# Creation and removal of point touchings on a closed nodal line

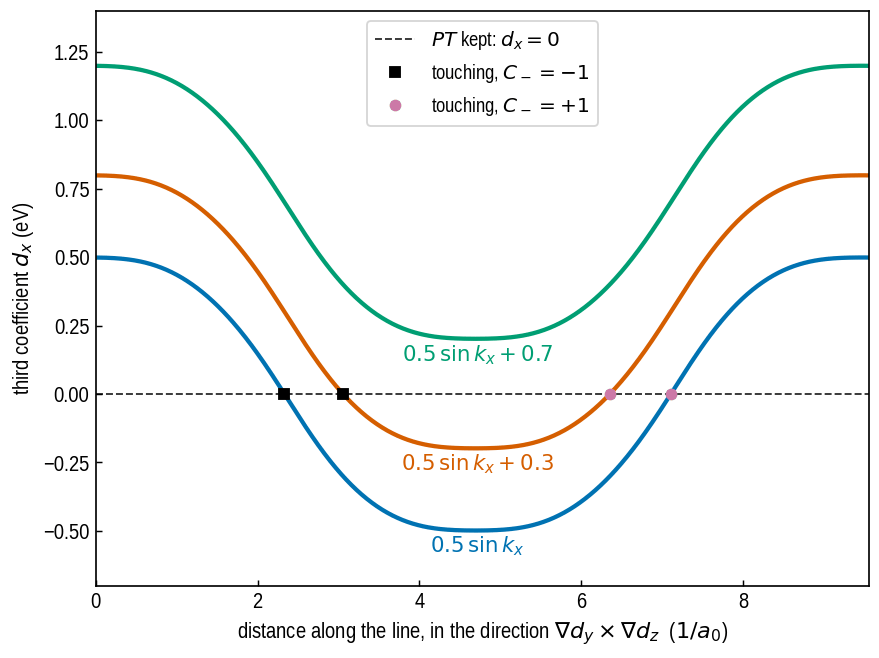

**Figure 1.** Coefficient $d_x$ along the closed line on which $d_y=d_z=0$, for a spinless two-band model $H=\mathbf d\cdot\boldsymbol\sigma$ with one $s$ and one $p$ orbital per site of a simple cubic lattice (lattice constant $a_0$). The parameters are chosen for illustration and do not describe a particular material: $d_y=\sin k_z+0.4\sin k_x+0.2\sin k_y$ and $d_z=2-\cos k_x-\cos k_y-\cos k_z$, in eV, with $\mathbf k$ in units of $1/a_0$. The left and right edges are the same point of the line. Dashed: $d_x=0$, as required by the product $PT$ of inversion and time reversal. Solid: three choices of $d_x$ that break $PT$. Symbols mark the remaining touchings; $C_-$ is the Chern number of the lower band on a small sphere around each.

The two bands are separated by $2|\mathbf d|$, so they touch only where all three coefficients vanish. With $PT$ kept, $d_x$ is zero throughout, and the whole dashed line in Fig. 1 consists of touchings. Adding $d_x=0.5\sin k_x$ eV (blue) opens a gap $2|d_x|$ along this line, except at the two zeros of the curve. No touching can appear elsewhere, because $d_y$ or $d_z$ is nonzero off the line. The direction in which the curve passes through zero also fixes the topological charge. Near a touching, $C_-$ is the sign of the Jacobian determinant

$$\nabla d_x\cdot(\nabla d_y\times\nabla d_z)=|\nabla d_y\times\nabla d_z|\,\frac{\mathrm d d_x}{\mathrm d s},$$

where $s$ is the distance along the line in the direction of the cross product. The prefactor is positive, so the slope alone decides: compare the symbol on the falling side of the blue curve with that on the rising side. Since the line is closed, $d_x$ must return to its starting value. Every simple crossing downwards is therefore paired with one upwards, and the charges sum to zero for any smooth $d_x$ with simple zeros on this line.

A constant added to $d_x$ shows how such a pair can be removed. The blue touchings are inversion partners and lie half the loop apart, about $4.8/a_0$. A shift of 0.3 eV (orange) breaks inversion and brings them to about $3.3/a_0$ from each other, measured through the minimum, but each keeps its charge. They can disappear only by meeting, which happens when the minimum of the curve reaches the dashed line; the required total shift is thus the depth of the blue minimum. The approach is uneven. The first 0.3 eV closes the separation by $1.5/a_0$, whereas the remaining shift, given by the depth of the orange minimum, is smaller and must close more than twice that distance. The flat bottom of the curves is responsible: there the line passes close to $k_x=-\pi/2$, where $\sin k_x$ is stationary, and a small vertical shift moves a crossing far. At the meeting point the slope is zero, so the determinant vanishes and the sign rule no longer assigns a charge. Beyond it, the teal curve has no zero. Its smallest height, about 0.2 eV, gives a minimum gap of about 0.4 eV on the former nodal line. The gap is no smaller elsewhere in the zone, because $|\mathbf d|\ge d_x=0.5\sin k_x+0.7\ge0.2$ eV at every $\mathbf k$. Breaking $PT$ thus leaves either charged points or a fully gapped spectrum, depending on whether $d_x$ still changes sign around the loop.